# Exchange at a donor–dot anticrossing: the second valley

## Two-singlet result

Label charge states (donor, dot). At the ionisation transition (1,1) → (0,2) the donor electron joins the dot electron. Premises:

- no magnetic field, hyperfine or spin–orbit coupling;
- (2,0) is excluded;
- the Coulomb energy depends on the charge configuration alone;
- **the dot has one orbital**, $a$, coupled to the donor orbital $d$ by the one-electron matrix element $t$.

The (1,1) singlet and triplet $da$ lie at zero energy. The singlet $aa$ lies at $D=U-\varepsilon\ge0$, with charging energy $U$ and detuning $\varepsilon$. Either electron can hop, so the singlets couple by $\sqrt2\,t$. The gap from lowest singlet to lowest triplet, $J=E_T-E_S$, is

$$J_0=\sqrt{D^2/4+2t^2}-D/2 .$$

It equals $\sqrt2\,t$ at $D=0$ and tends to $2t^2/D$ for $D\gg t$. The ground singlet has (1,1) weight $w=(D+J_0)/(D+2J_0)$.

The one-orbital assumption enters twice. It limits the singlet space to two states, and it forbids a (0,2) triplet, pinning $E_T=0$.

## Dropping the assumption

Add a valley state $b$, at $\Delta>t$ above $a$, coupled to $d$ by $t_b$. Choose phases to make all couplings positive. In the singlet basis $(aa,da,ab,db,bb)$ and triplet basis $(da,ab,db)$,

$$H_S=\begin{pmatrix}D&\sqrt2t&0&0&0\\ \sqrt2t&0&t_b&0&0\\0&t_b&D+\Delta&t&0\\0&0&t&\Delta&\sqrt2t_b\\0&0&0&\sqrt2t_b&D+2\Delta\end{pmatrix},$$

$$H_T=\begin{pmatrix}0&t_b&0\\t_b&D+\Delta&t\\0&t&\Delta\end{pmatrix}.$$

Expand in $t_b$, keeping all orders in $t$. For either spin, $t_b$ connects $da$ to the same block $B$ spanned by $(ab,db)$. Its resolvent element is

$$G(E)=\langle ab|(B-E)^{-1}|ab\rangle=\frac{\Delta-E}{(D+\Delta-E)(\Delta-E)-t^2}.$$

The eigenvalues of $B$ are at least $\Delta-t$, and the two unperturbed singlets are at least $2\sqrt2\,t$ apart. Take therefore $t_b\ll\Delta-t$ and $t_b^2/(\Delta-t)\ll2\sqrt2\,t$.

At second order the triplet shifts by $-t_b^2G(0)$. The singlet, at energy $-J_0$, couples through its (1,1) part and shifts by $-w\,t_b^2G(-J_0)$. Subtracting,

$$\boxed{\delta J=-t_b^2\left[G(0)-w\,G(-J_0)\right]}$$

Since $B$ is positive definite, $0<G(-J_0)<G(0)$. With $w<1$, the second valley **lowers** the exchange.

Two limits:

- At $D=0$, $w=1/2$. For $\Delta\gg t$ the singlet shift cancels half the triplet shift: $\delta J\to-t_b^2/(2\Delta)$.
- For $t\ll D,\Delta$, use $1-w\simeq J_0/D$ and $G(0)-G(-J_0)\simeq J_0/(D+\Delta)^2$. The leading shifts cancel, leaving

$$\frac{\delta J}{J_0}\simeq-\frac{t_b^2\,(2D+\Delta)}{D\,(D+\Delta)^2}.$$

## Size in a silicon donor–dot model

Take $t$ = 40 µeV, with assumed values $\Delta$ = 300 µeV and $t_b$ = 40 µeV. The results belong to this model. The last column comes from diagonalising $H_S$ and $H_T$ numerically.

| $D$ (µeV) | $J_0$ (µeV) | $\delta J$ (µeV) | $\delta J/J_0$ (%) | $J-J_0$ (µeV) |
|---|---|---|---|---|
| 0 | 56.6 | −3.16 | −5.6 | −3.03 |
| 100 | 25.5 | −0.892 | −3.5 | −0.861 |
| 400 | 7.85 | −0.0691 | −0.88 | −0.0682 |

In each row $\delta J$ matches the last column to within a tenth. In the last row the triplet alone drops by 2.30 µeV, and the singlet shift cancels 97% of that. Of the three detunings, the anticrossing has the largest relative correction: there $J$ falls 5.6% below $\sqrt2\,t$ at second order.

The relative change in exchange, $(J-J_0)/J_0$, is plotted against $D$ for $t$ = 40 µeV, $t_b$ = 40 µeV and $\Delta$ = 300 µeV, both at second order and from diagonalising $H_S$ and $H_T$. It is negative throughout and shrinks as $D$ grows and the singlet and triplet shifts come closer to cancelling. The second-order formula slightly overstates the reduction, most visibly at the anticrossing, where diagonalisation gives 5.4%.

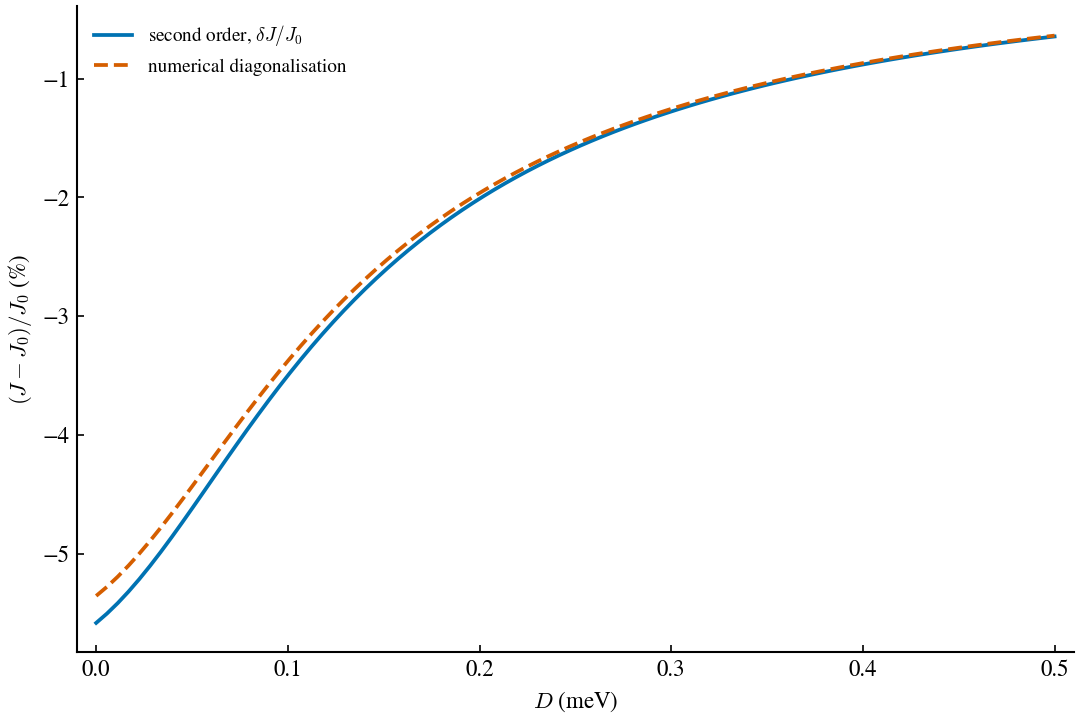

